Optimality of the Seidl map for convex repulsion in one dimension

RESULT

N ≥ 2 electrons on a line have the density ρ, with ∫ρ dx = N and no atoms (no single point carries weight). They repel through w(|x|), where w is strictly convex on (0,∞) and decreases to 0. We set w(0) = lim w(r) for r → 0, which may be +∞. Among all symmetric probability laws P(x₁,…,x_N) with density ρ, called plans, exactly one minimises the mean of

c(x₁,…,x_N) = Σ_{i<j} w(|x_i − x_j|).

It is the Seidl plan, in which one unit of density lies between neighbouring electrons.

SETUP

Let F(x) = ∫_{−∞}^{x} ρ, which is continuous, and F⁻¹(u) = inf{x : F(x) ≥ u}. Draw u uniformly from (0,1), put the electrons at

x_i = F⁻¹(u + i − 1), i = 1,…,N,

and assign the labels at random. This is the Seidl plan. Its cyclic map sends x to F⁻¹(F(x) + 1) if F(x) < N − 1, and to F⁻¹(F(x) + 1 − N) if F(x) > N − 1. The density is ρ, because the values u + i − 1 together fill (0,N) with density 1.

Its cost is finite. F is continuous with finite limits at ±∞, hence uniformly continuous, so some δ > 0 has F(x+δ) − F(x) < 1 for all x. Seidl electrons are therefore more than δ apart, and the cost is at most N(N−1)w(δ)/2.

Unit-interval criterion. For rational q in [0, N−1] let J_q = {x : q < F(x) ≤ q+1}, an interval carrying one unit of density. If a plan puts exactly one electron in every J_q with probability one, it is the Seidl plan.

Proof. Sort the values u_i = F(x_i). The intervals with q = 0,…,N−1 give i−1 < u_i ≤ i.
- If u_{i+1} − u_i > 1, a rational q with u_i ≤ q < u_{i+1} − 1 leaves J_q empty.
- If u_{i+1} − u_i < 1, a rational q with u_{i+1} − 1 ≤ q < u_i puts two electrons in J_q.
Both contradict the premise, so u_{i+1} = u_i + 1. The values F(x_i) have density 1 on (0,N), so u₁, the one value in the first cell, is uniform. Electrons sit on flat pieces of F with probability zero, so x_i = F⁻¹(u_i). The plan is fixed. ∎

Both derivations end with this criterion. They reach it by different means.

DERIVATION A: COUNTING ELECTRONS IN WINDOWS

Here w is also twice continuously differentiable on (0,∞).

Step 1. Write w as a sum of tents. Convexity gives −w′(t) ≤ [w(t/2) − w(t)]/(t/2), so t w′(t) → 0 as t → ∞. Integrating by parts,

w(r) = ∫₀^∞ (t − r)₊ w″(t) dt, with (a)₊ = max(a,0).

Step 2. Turn tents into counts. The windows (s, s+t] that contain both x and y have starting points s filling a length (t − |x−y|)₊. With n = n(s,t) the number of electrons in (s, s+t], summing over pairs gives

Σ_{i<j} (t − |x_i − x_j|)₊ = ∫ ds n(n−1)/2.

All terms are non-negative, so the averages and integrals may be exchanged:

⟨c⟩ = ∫₀^∞ dt w″(t) ∫ ds ⟨n(n−1)/2⟩.

Step 3. Bound each window. The density fixes the mean count, ⟨n⟩ = m(s,t) = F(s+t) − F(s). Let k be the integer part of m. For integer n,

n(n−1)/2 − [kn − k(k+1)/2] = (n−k)(n−k−1)/2 ≥ 0,

since no integer lies strictly between k and k+1. Averaging gives

⟨n(n−1)/2⟩ ≥ g(m) = km − k(k+1)/2,

with equality exactly when n is k or k+1 with probability one.

Step 4. The Seidl plan reaches every bound at once. By the definition of F⁻¹, an electron at F⁻¹(v) lies in (s, s+t] exactly when F(s) < v ≤ F(s+t). So n counts the points of the lattice u, u+1, u+2, … in a half-open interval of length m inside [0,N]. That count is k or k+1. Hence the Seidl plan is optimal, and the minimum is

V_min[ρ] = ∫₀^∞ dt w″(t) ∫ ds g(F(s+t) − F(s)).

Step 5. Uniqueness. V_min is finite, so another minimiser must reach the bound for almost every (s,t) with w″(t) > 0. Strict convexity makes the set of such t open and dense, so these good windows are dense among all windows. Given J_q, choose good windows whose endpoints tend to those of J_q, finite or infinite. Their mean counts tend to 1. Pass to a subsequence with all means in (0,1), or all in [1,2). The counts are then in {0,1}, or in {1,2}. No electron sits exactly at an endpoint, with probability one, so the counts converge to the count in J_q, which lies in the same pair of values. Its mean is 1, so it equals 1 with probability one. The criterion applies. ∎

DERIVATION B: RECOMBINING TWO CONFIGURATIONS

No derivative of w is used.

Step 1. A minimiser exists. Plans with a fixed density form a weakly compact set (Prokhorov's theorem and closedness of the marginal condition), and c is non-negative and lower semicontinuous. Let P be any minimiser. Its cost is finite, because the Seidl cost is.

Step 2. Draw two configurations X and Y independently from P. Since ρ has no atoms, no point of X coincides with a point of Y, with probability one. Sort the union: z₁ ≤ … ≤ z_{2N}. Let A hold the points with odd index and B those with even index. Choose A or B with a fair coin and label its points at random. As A and B together contain the points of X and Y, the new plan again has density ρ. Its cost is ½⟨c(A) + c(B)⟩, to be compared with ½⟨c(X) + c(Y)⟩ for P.

Step 3. Write the cost of a split as a quadratic form. Set σ_k = +1 for points in one set and −1 for points in the other, so Σσ_k = 0. Let W_kl = w(|z_k − z_l|) for k ≠ l and W_kk = 2w(d₀), with d₀ the smallest gap between neighbours; w(d₀) is finite with probability one. The diagonal adds the same constant for every split. The summed cost of the two sets is

½ Σ_{k<l} W_kl (1 + σ_kσ_l) = constant + Q/4, Q = Σ_{k,l} σ_kσ_l W_kl.

Step 4. Sum by parts. With S_k = σ₁ + … + σ_k and S_{2N} = 0,

Q = Σ_{k,l=1}^{2N−1} D_kl S_k S_l, D_kl = W_{k,l} − W_{k+1,l} − W_{k,l+1} + W_{k+1,l+1}.

Off the diagonal D_kl ≤ 0. For l ≥ k+2 put a = z_{k+1} − z_k, b = z_{l+1} − z_l and d = z_l − z_{k+1}; then

D_kl = w(d+a) + w(d+b) − w(d) − w(d+a+b) ≤ 0

by convexity. For l = k+1 it is w(a) + w(b) − w(a+b) − 2w(d₀) < 0. The row sums telescope:

R_k = Σ_l D_kl = (W_{k,1} − W_{k+1,1}) + (W_{k+1,2N} − W_{k,2N}) ≥ 0,

because w decreases and the diagonal value exceeds w of every gap. Therefore

Q = Σ_k R_k S_k² + Σ_{k<l} |D_kl| (S_k − S_l)².

Step 5. Use parity. S_k is an integer with the parity of k. So S_k² ≥ 1 for odd k, and (S_k − S_l)² ≥ 1 for odd k − l. The alternating split has S = 1,0,1,0,…,1 and reaches all these minima, and the value 0 in all other terms. Hence c(A) + c(B) ≤ c(X) + c(Y).

Step 6. Use optimality. P is a minimiser, so equality holds with probability one. Call k a break if z_k < z_{k+1}. At breaks R_k > 0, and between two breaks D_kl < 0, by strict monotonicity and strict convexity. Equality then forces |S_k| ≤ 1 and |S_k − S_l| ≤ 1 at breaks. In words: the numbers of points of X and of Y in any interval differ by at most 1.

Step 7. Apply this to J_q. The two counts are independent and equally distributed, and they differ by at most 1 with probability one. So the count takes at most two values, and these are consecutive integers. Its mean is 1, which makes it 1 with probability one. By the criterion P is the Seidl plan. ∎

Configurations of the minimiser thus interlace: between neighbouring electrons of one lies exactly one electron of the other. This is stronger than all electrons advancing together, and it is what fixes the cell boundaries.

TEST OF FAILURE: SOFT COULOMB AT HIGH DENSITY

In Hartree atomic units (lengths in bohr, energies in hartree) take w(r) = 1/√(1 + r²). Then

w″(r) = (2r² − 1)/(1 + r²)^{5/2},

which is negative for r < 1/√2. The convexity premise fails at short distance.

Compress a density. Let ρ have compact support and put ρ_λ(x) = λρ(λx). On the scaled support w = 1 − r²/2 + O(r⁴), and Σ_{i<j}(x_i − x_j)² = NΣx_i² − (Σx_i)². The density fixes the mean of Σx_i², so to leading order the cost falls when the spread of Σx_i falls. Compare the Seidl plan with a plan that reverses the last cell, x_N = F⁻¹(N − u). Let G be the sum of the first N−1 unscaled positions, H = F⁻¹(u + N − 1) and H′ = F⁻¹(N − u). Then

E_Seidl − E_reversed = λ⁻² [Cov(G,H) − Cov(G,H′)] + O(λ⁻⁴).

G and H increase strictly with u, and H′ decreases, so the bracket is positive. For every compactly supported ρ without atoms, the Seidl plan is not optimal once λ is large enough.

Two electrons with uniform density 2/L on [0,L]. Seidl partners are L/2 apart. The reversed plan pairs x with L − x. The energies are

E_Seidl = 1/√(1 + L²/4), E_reversed = arsinh(L)/L.

The difference h(L) = arsinh(L) − L/√(1 + L²/4) has the sign of E_reversed − E_Seidl. Its derivative is negative exactly when (1 + L²/4)³ < 1 + L², that is, when L²/64 + 3/16 < 1/(4L²). So h first falls from 0, then rises without bound, and has one positive zero, L* = 1.61 bohr. For L < L* the Seidl plan loses.

For L ≤ 1/√2 the reversed plan is the minimiser. There ∂²w(|x−y|)/∂x∂y = −w″ > 0 inside the square, apart from its corners at most, and the two-marginal rearrangement theorem selects the decreasing pairing.

When Seidl survives. Draw the line from (0, w(0)) tangent to w at r₀. With p = √(1 + r₀²) the tangency condition is (p − 1)(p² − p − 1) = 0, so p = φ = (1 + √5)/2 and r₀ = √φ = 1.27 bohr. Define

v(r) = ∫_{r₀}^∞ (t − r)₊ w″(t) dt.

It equals w for r ≥ r₀ and the tangent line for r < r₀, and it lies nowhere above w. Steps 2 to 4 of Derivation A use only a non-negative weight, so they make the Seidl plan optimal for v. If all Seidl distances are at least r₀, its costs under v and w agree, and it is optimal for w as well. A density nowhere above 1/√φ = 0.786 bohr⁻¹ meets this condition. For the uniform pair it reads L ≥ 2√φ = 2.54 bohr.

At which lengths L does the Seidl plan cost less than the reversed plan? For two soft-Coulomb electrons with uniform density on [0,L], the plot shows E_Seidl − E_reversed, which is positive below L* = 1.61 bohr and negative above it. The outer vertical lines mark the proven ranges, with the reversed plan optimal up to L = 1/√2 bohr and the Seidl plan optimal from L = 2√φ bohr; between them the curve only compares these two plans.

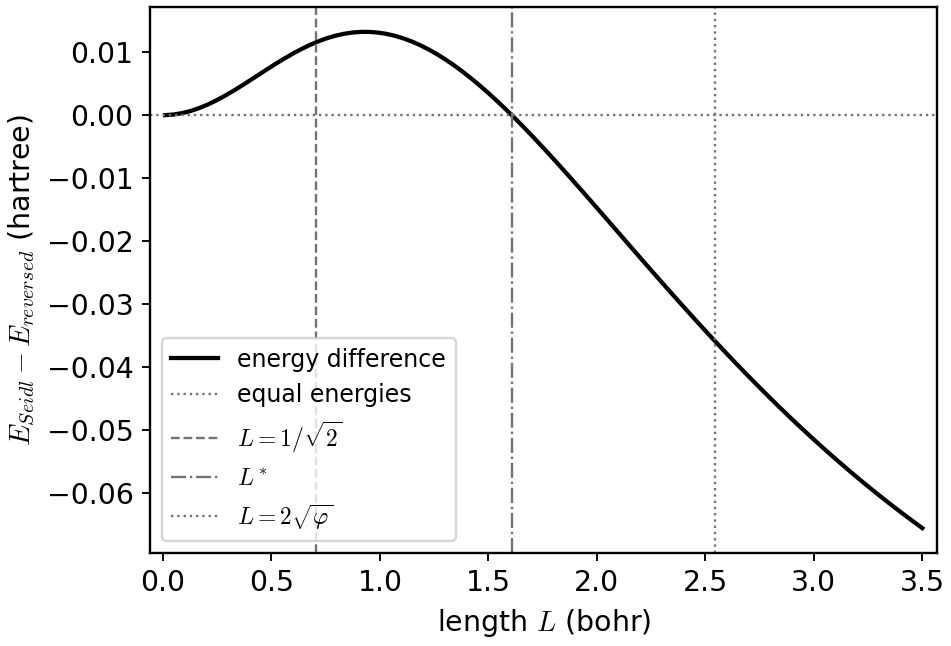

Two lengths, energies in hartree:
- L = 0.5 bohr: Seidl 0.9701, reversed 0.9624. The reversed plan is optimal.
- L = 3 bohr: Seidl 0.5547, reversed 0.6061. The Seidl plan is optimal.

WHAT EACH ROUTE ASSUMES

Both: ρ has no atoms and integrates to an integer N ≥ 2; w is strictly convex and decreases to 0; plans are symmetric.

Derivation A: w is also twice continuously differentiable. Existence of a minimiser is not assumed, since the bound is reached explicitly. Optimality needs w″ ≥ 0; strict convexity enters in the uniqueness step. The route also yields the minimum as a functional of ρ.

Derivation B: w needs no derivatives. Existence of a minimiser comes from compactness and lower semicontinuity. Finite cost turns a lower recombined cost into a contradiction, and the absence of atoms keeps the two independent draws disjoint. Strict convexity enters when equality is converted into interlacing.